\section*{Edge-noise penalty from random quencher placement}

\subsection*{Problem}

A model molecular-glass resist carries its base on tethers. The glass is divided into equal cells. Each cell holds one base with probability $p$ and none otherwise, independently of the other cells. One base neutralises one acid. The edge lies where the net acid count in an averaging cube equals a fixed threshold $T$.

All data are assumed values for the model:
\begin{itemize}
\item side of the averaging cube: $s=10\ \mathrm{nm}$;
\item mean acid density in the cube at the edge, before neutralisation: $\rho_a=0.08\ \mathrm{nm^{-3}}$;
\item acid log-slope at the edge, before neutralisation: $L=0.06\ \mathrm{nm^{-1}}$;
\item cell volume: $v=20\ \mathrm{nm^3}$;
\item filling probability: $p=0.9$.
\end{itemize}

Find the edge noise $\sigma_x$ (one standard deviation) for three placements with the same mean base count:
\begin{enumerate}
\item[(a)] random base, with a Poisson count;
\item[(b)] perfectly uniform base, with a fixed count;
\item[(c)] tethered base, as described above.
\end{enumerate}
Then find:
\begin{enumerate}
\item[(d)] the penalty of (a) over (b), and its bounds for any mean base count below the mean acid count;
\item[(e)] the common factor $k$ by which both mean counts must rise, at fixed $L$, for random base to reach the original noise of (b).
\end{enumerate}

\subsection*{Premises and conventions}

\begin{itemize}
\item $x$ runs normal to the edge, with the nominal edge at $x=0$. The mean acid count falls with $x$.
\item $A$ and $B$ are the acid and base counts in the cube before neutralisation. They are independent, and $A$ is Poisson distributed.
\item $N_a$ and $N_b$ are the mean counts at $x=0$, with $N_b<N_a$. The mean base count does not depend on $x$.
\item The cube at $x=0$ contains whole cells only.
\item The net count is the signed difference $A-B$.
\item Edge displacement is taken to first order in the count fluctuations.
\end{itemize}
The log-slope refers to the mean acid count $\bar A(x)$:
\begin{equation}
L=-\left.\frac{d\ln \bar A}{dx}\right|_{x=0},
\qquad
\left.\frac{d\bar A}{dx}\right|_{x=0}=-N_aL .
\end{equation}

\subsection*{Solution}

\paragraph{Step 1: mean counts.}
The cube volume is $V=s^3=1000\ \mathrm{nm^3}$. It holds $M=V/v=50$ cells. Hence
\begin{equation}
N_a=\rho_aV=80,\qquad
N_b=Mp=45,\qquad
r\equiv\frac{N_b}{N_a}=0.562.
\end{equation}
The condition $N_b<N_a$ holds, so the threshold $T=N_a-N_b=35$ is positive.

\paragraph{Step 2: from count to position.}
Write $A=\bar A+\delta A$ and $B=N_b+\delta B$. At the displaced edge $\delta x$ the net count equals $T$. To first order,
\begin{equation}
N_a-N_aL\,\delta x+\delta A-N_b-\delta B=N_a-N_b .
\end{equation}
The means cancel:
\begin{equation}
\delta x=\frac{\delta A-\delta B}{N_aL}.
\end{equation}
Surplus acid moves the edge outward; surplus base moves it inward. Independence removes the cross term from the variance:
\begin{equation}
\sigma_x=\frac{\sqrt{\mathrm{Var}\,A+\mathrm{Var}\,B}}{N_aL}.
\label{eq:general}
\end{equation}
The common denominator is
\begin{equation}
N_aL=80\times 0.06\ \mathrm{nm^{-1}}=4.80\ \mathrm{nm^{-1}} .
\end{equation}

\paragraph{Step 3: count variances.}
For a Poisson count $n$ with mean $N$,
\begin{equation}
\langle n(n-1)\rangle=\sum_{n=2}^{\infty}\frac{e^{-N}N^n}{(n-2)!}=N^2,
\end{equation}
so that
\begin{equation}
\mathrm{Var}\,n=N^2+N-N^2=N .
\end{equation}
This gives $\mathrm{Var}\,A=N_a$ in all three cases and $\mathrm{Var}\,B=N_b$ for random base. A fixed count has $\mathrm{Var}\,B=0$.

For tethered base, the occupation $b$ of one cell is 0 or 1, so $b^2=b$ and its variance is $p-p^2$. The $M$ independent cells add:
\begin{equation}
\mathrm{Var}\,B=Mp(1-p)=(1-p)N_b=4.5.
\end{equation}
Tethering therefore removes the fraction $p$ of the Poisson base variance.

\paragraph{Step 4: (a) random base.}
Equation~(\ref{eq:general}) becomes
\begin{equation}
\sigma_{\mathrm{ran}}=\frac{\sqrt{N_a+N_b}}{N_aL}
=\frac{\sqrt{125}}{4.80\ \mathrm{nm^{-1}}}
=2.33\ \mathrm{nm}.
\label{eq:random}
\end{equation}

\paragraph{Step 5: (b) uniform base.}
With no base variance,
\begin{equation}
\sigma_{\mathrm{uni}}=\frac{\sqrt{N_a}}{N_aL}
=\frac{1}{L\sqrt{N_a}}
=1.86\ \mathrm{nm}.
\end{equation}

\paragraph{Step 6: (c) tethered base.}
With the cell variance of Step 3,
\begin{equation}
\sigma_{\mathrm{tet}}=\frac{\sqrt{N_a+(1-p)N_b}}{N_aL}
=\frac{\sqrt{84.5}}{4.80\ \mathrm{nm^{-1}}}
=1.92\ \mathrm{nm}.
\end{equation}

\paragraph{Step 7: (d) penalty and bounds.}
At fixed $N_a$ and $L$ the denominators cancel:
\begin{equation}
P=\frac{\sigma_{\mathrm{ran}}}{\sigma_{\mathrm{uni}}}
=\sqrt{1+\frac{N_b}{N_a}}=\sqrt{1+r}=1.25.
\end{equation}
Random placement raises the edge noise by $25\,\%$ over uniform base. For $0<N_b<N_a$, $1<1+r<2$, hence
\begin{equation}
1<P<\sqrt2 .
\end{equation}
The lower bound is approached as $N_b\to0$, the upper as $N_b\to N_a$.

The tethered resist has the smaller penalty
\begin{equation}
P_{\mathrm{tet}}=\frac{\sigma_{\mathrm{tet}}}{\sigma_{\mathrm{uni}}}
=\sqrt{1+(1-p)r}=1.03,
\end{equation}
an excess of $2.77\,\%$ over uniform base. It tends to 1 as $p\to1$: every cell is then filled and the base count is fixed.

How much of the random-placement penalty does tethering remove as the base loading rises? The plot shows $\sigma_x/\sigma_{\mathrm{uni}}$ against $r$ at fixed $N_a$ and $L$, with $p=0.9$ for the tethered base and $r$ varied through the cell volume. The random curve climbs to the bound $\sqrt2$ at $r=1$, while the tethered curve reaches only 1.05 there.

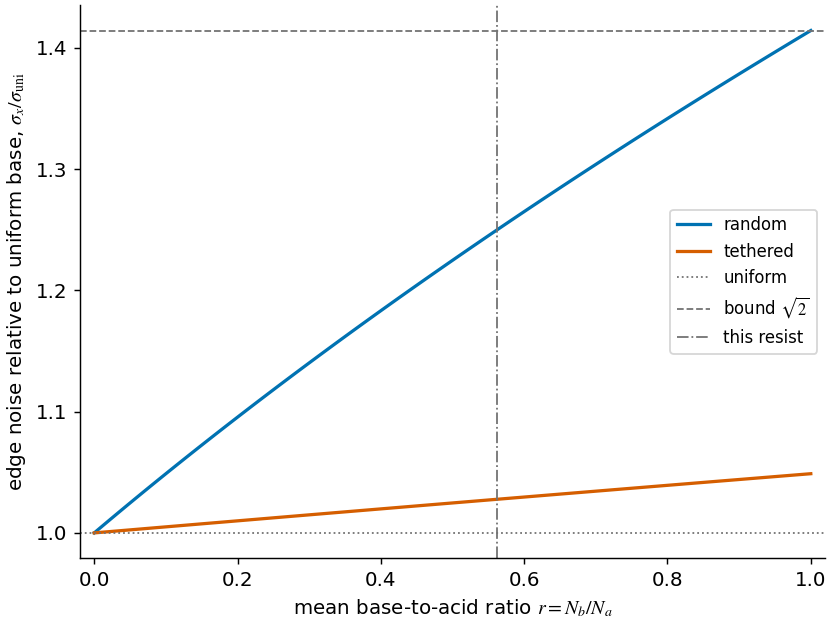

\paragraph{Step 8: (e) compensating random placement.}
Replace $N_a$ by $kN_a$ and $N_b$ by $kN_b$ at fixed $L$. The threshold becomes $kT$, which keeps the nominal edge at $x=0$. Equating the new random-base noise to the original uniform-base noise gives
\begin{equation}
\frac{\sqrt{k(N_a+N_b)}}{kN_aL}=\frac{\sqrt{N_a}}{N_aL}
\quad\Longrightarrow\quad
k=1+r=P^2=1.56.
\end{equation}
The required mean counts are $kN_a=125$ acids and $kN_b=70.3$ bases per cube.

\subsection*{Check: net-acid log-slope}

The mean net count is $\bar A(x)-N_b$. Its log-slope at the edge is
\begin{equation}
L_{\mathrm{net}}=\frac{N_aL}{N_a-N_b}
=0.137\ \mathrm{nm^{-1}} .
\end{equation}
Since $(N_a-N_b)L_{\mathrm{net}}=N_aL$, equation~(\ref{eq:random}) can also be written as
\begin{equation}
\sigma_{\mathrm{ran}}=\frac{\sqrt{N_a+N_b}}{(N_a-N_b)L_{\mathrm{net}}}
=2.33\ \mathrm{nm}.
\end{equation}
The count and the log-slope in the denominator must belong to the same quantity: total acid with $L$, or net acid with $L_{\mathrm{net}}$.

\subsection*{Results}

\begin{center}
\begin{tabular}{lccc}
Base placement & $\mathrm{Var}\,B$ & $\sigma_x$ (nm) & $\sigma_x/\sigma_{\mathrm{uni}}$\\
\hline
Uniform & 0 & 1.86 & 1\\
Tethered & 4.5 & 1.92 & 1.03\\
Random & 45 & 2.33 & 1.25
\end{tabular}
\end{center}